Variance of the mean edge position over a finite gate width

1. Setting and premises

A silicon nitride spacer runs along the side of a gate. Let x be the coordinate along the gate width and y(x) the position of the spacer's outer edge, measured perpendicular to x in the wafer plane. A gate of width L takes in the segment 0 ≤ x ≤ L.

Premises:

(a) y(x) is a random function with the same mean μ at every x. E denotes the average over the ensemble of edges.

(b) The autocovariance depends on separation alone:
C(x − x′) = E[(y(x) − μ)(y(x′) − μ)] = s² exp(−|x − x′|/q), with s > 0 and q > 0.

(c) y is jointly measurable in x and in the random outcome, so that integrals over x and ensemble averages can be interchanged whenever the integrand is absolutely integrable.

Conventions: s² = C(0) is the variance of the edge position at a point. The correlation length q is the separation at which C has fallen to s²/e. Variance within a segment is taken about the segment's own mean, with weight 1/L.

Write η(x) = y(x) − μ. Then E[η] = 0 and E[η²] = s². By the Cauchy–Schwarz inequality E|η(x)η(x′)| ≤ s², which is integrable over the finite square 0 ≤ x, x′ ≤ L. Premise (c) therefore permits the interchanges below. No Gaussian distribution is assumed.

2. The mean edge position as a random variable

Define the segment mean
M = (1/L) ∫₀ᴸ y(x) dx.

Its ensemble average is
E[M] = (1/L) ∫₀ᴸ μ dx = μ.

Its deviation from μ is
M − μ = (1/L) ∫₀ᴸ η(x) dx.

Square this, writing the second factor with the variable x′, and average:
Var M = (1/L²) ∫₀ᴸ ∫₀ᴸ C(x − x′) dx′ dx.   (1)

3. From a double to a single integral

C is even, so the triangles x′ < x and x′ > x contribute equally to (1). Take the first triangle and double it.

Put u = x − x′. At fixed u between 0 and L, the condition x′ ≥ 0 requires x ≥ u, while x ≤ L. Hence x covers an interval of length L − u. The change of variables (x, x′) → (x, u) has Jacobian of magnitude 1. Therefore
Var M = (2/L²) ∫₀ᴸ (L − u) C(u) du.   (2)

The weight L − u measures how many pairs of points in the segment have separation u.

4. The integral for exponential correlation

Insert C(u) = s² exp(−u/q) into (2). Two integrals are needed.

First,
∫₀ᴸ exp(−u/q) du = q[1 − exp(−L/q)].

Second, by parts,
∫₀ᴸ u exp(−u/q) du
= [−q u exp(−u/q)]₀ᴸ + q ∫₀ᴸ exp(−u/q) du
= −qL exp(−L/q) + q²[1 − exp(−L/q)].

Multiply the first by L and subtract the second:
∫₀ᴸ (L − u) exp(−u/q) du
= qL − qL exp(−L/q) + qL exp(−L/q) − q²[1 − exp(−L/q)]
= qL − q²[1 − exp(−L/q)].

The terms in qL exp(−L/q) cancel. Multiplication by s² (2/L²) gives

Var M = s² (2q/L) { 1 − (q/L)[1 − exp(−L/q)] }.   (3)

This is the variance, from gate to gate in the ensemble, of the mean edge position.

5. Variance within the segment

Define
V = (1/L) ∫₀ᴸ [y(x) − M]² dx.

Write y − M = η − (M − μ) and expand:
V = (1/L) ∫₀ᴸ η² dx − 2(M − μ)(1/L) ∫₀ᴸ η dx + (M − μ)².

The integral in the middle term, divided by L, is M − μ. Thus
V = (1/L) ∫₀ᴸ η² dx − (M − μ)².   (4)

Average (4). The first term gives s², the second gives Var M:

E[V] = s² − Var M.   (5)

Equivalently, s² = Var M + E[V]. The point variance divides into a part between segments and an expected part within a segment. Equation (5) follows from the constant mean and constant point variance; the exponential form enters through (3).

6. Where along the segment the deviation is largest

Equation (5) can also be reached point by point. The covariance of the edge at x with the segment mean is
K(x) = E[η(x)(M − μ)] = (1/L) ∫₀ᴸ C(x − x′) dx′.

Split the integral at x′ = x:
K(x) = (s²/L) { q[1 − exp(−x/q)] + q[1 − exp(−(L − x)/q)] }
= (s²q/L) [2 − exp(−x/q) − exp(−(L − x)/q)].

The mean square deviation at x from the segment mean is
D(x) = E[(η(x) − (M − μ))²] = [s² − K(x)] + [Var M − K(x)].   (6)

By (1), the average of K(x) over the segment is Var M. The average of D(x) is therefore s² − Var M, in agreement with (5).

The position dependence of K is contained in
exp(−x/q) + exp(−(L − x)/q) = 2 exp(−L/(2q)) cosh[(x − L/2)/q].

This sum is smallest at the middle and largest at the two ends. K is therefore smallest at the ends, and D is largest there. The point variance s² is uniform, but the variance about the segment's own mean is not.

7. Dimensionless form, bounds and limits

Let r = L/q and f(r) = Var M/s². Then (3) and (5) become
f(r) = (2/r) { 1 − [1 − exp(−r)]/r },
Var M = s² f(r),   E[V] = s² [1 − f(r)].   (7)

With u = Lt, equation (2) gives the equivalent form
f(r) = 2 ∫₀¹ (1 − t) exp(−rt) dt.   (8)

For r > 0 the integrand in (8) is positive for 0 ≤ t < 1, and exp(−rt) < 1 for t > 0. Since 2 ∫₀¹ (1 − t) dt = 1, it follows that 0 < f < 1. Both parts of the point variance are positive.

Differentiate (8):
df/dr = −2 ∫₀¹ t(1 − t) exp(−rt) dt < 0.
At fixed s and q, a wider gate has a smaller variance of the mean and a larger expected variance within the segment.

Short segment, r → 0. Expand the exponential in (8) and use
2 ∫₀¹ (1 − t) dt = 1,
2 ∫₀¹ t(1 − t) dt = 1/3.
Then
f(r) = 1 − r/3 + O(r²).
Hence Var M → s², while E[V] ≈ s²L/(3q) to leading order. The segment moves nearly as a whole.

Long segment, r → ∞. From (7), f(r) = 2/r + O(1/r²), so
Var M ≈ s² (2q/L) to leading order, and E[V] → s².
The bracket in (7) is smaller than 1 for finite r > 0. The leading term s² (2q/L) is therefore an upper bound on Var M at finite L.

The plot below shows the two fractions of the point variance from (7), Var M/s² = f(r) and E[V]/s² = 1 − f(r), against the length ratio r = L/q. As r grows, the variance passes from the mean edge position to the deviations within the segment, and the two parts are equal at r ≈ 2.56.

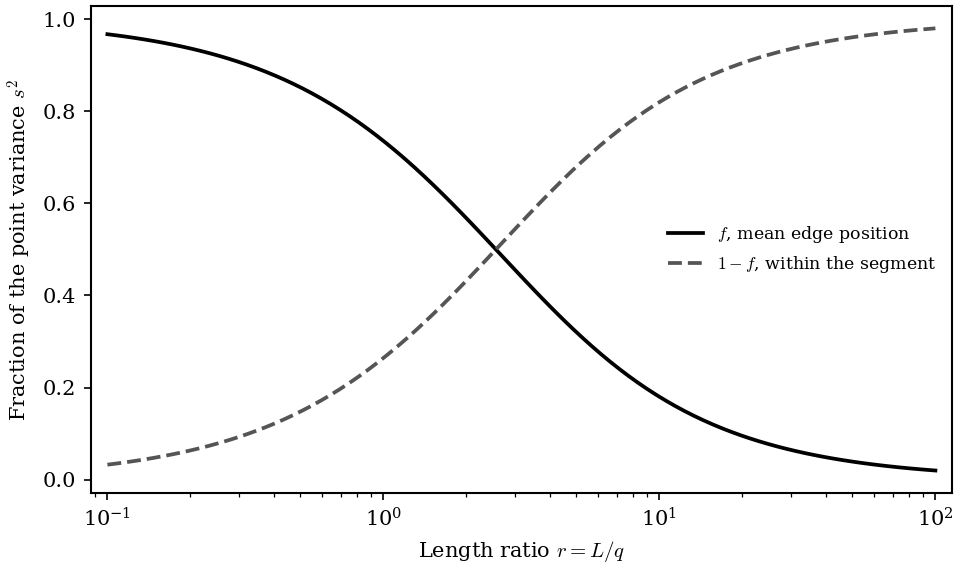

8. Consistency under joining two segments

Let M₁ be the mean over 0 ≤ x ≤ L and M₂ the mean over the adjoining segment of equal length, which begins at x = L. Every x′ in the second segment is at least as large as every x in the first, so the exponential factorises:

Cov(M₁, M₂)
= (s²/L²) ∫₀ᴸ exp(x/q) dx ∫ exp(−x′/q) dx′, with x′ over the second segment,
= (s²/L²) · q[exp(L/q) − 1] · q exp(−L/q)[1 − exp(−L/q)]
= s²(q/L)² [1 − exp(−L/q)]².   (9)

The mean over the joined segment is (M₁ + M₂)/2. Since Var M₁ = Var M₂ = s²f(r), its variance is
½ [s²f(r) + Cov(M₁, M₂)].

Write a = exp(−r). Substitution of (7) and (9) gives, in units of s²,
1/r − (1 − a)/r² + (1 − a)²/(2r²)
= 1/r − (1 − a)(1 + a)/(2r²)
= (1/r) { 1 − [1 − exp(−2r)]/(2r) }
= f(2r).

This is (7) for a segment of twice the length. The covariance (9) is positive, so Var M at the doubled gate width is more than half of Var M at the original width.

9. Recovering the point variance

If q and L are known, (7) can be solved for the point variance:
s² = E[V] / [1 − f(L/q)].   (10)

Thus E[V] is the average of V over an ensemble of segments of equal length, and division by 1 − f restores the part removed when each segment is referred to its own mean.

10. Numerical illustration: silicon nitride spacer

Consider a model silicon nitride spacer edge with correlation length q = 30 nm along a gate of width L = 120 nm. The standard deviation at a point is assumed to be s = 1.5 nm. The results belong to this model edge.

Length ratio: r = L/q = 4.

Fraction of the point variance carried by the mean, from (7): f = 0.377.

Variance of the mean edge position, from (3):
Var M = 0.849 nm², with square root 0.921 nm.

Expected variance within the segment, from (5):
E[V] = 1.40 nm², with square root 1.18 nm.

The two variances add to s² = 2.25 nm². For this edge the part within the segment is the larger one. If √E[V] were taken for s without the correction in (10), the result would be 0.789 times the point standard deviation.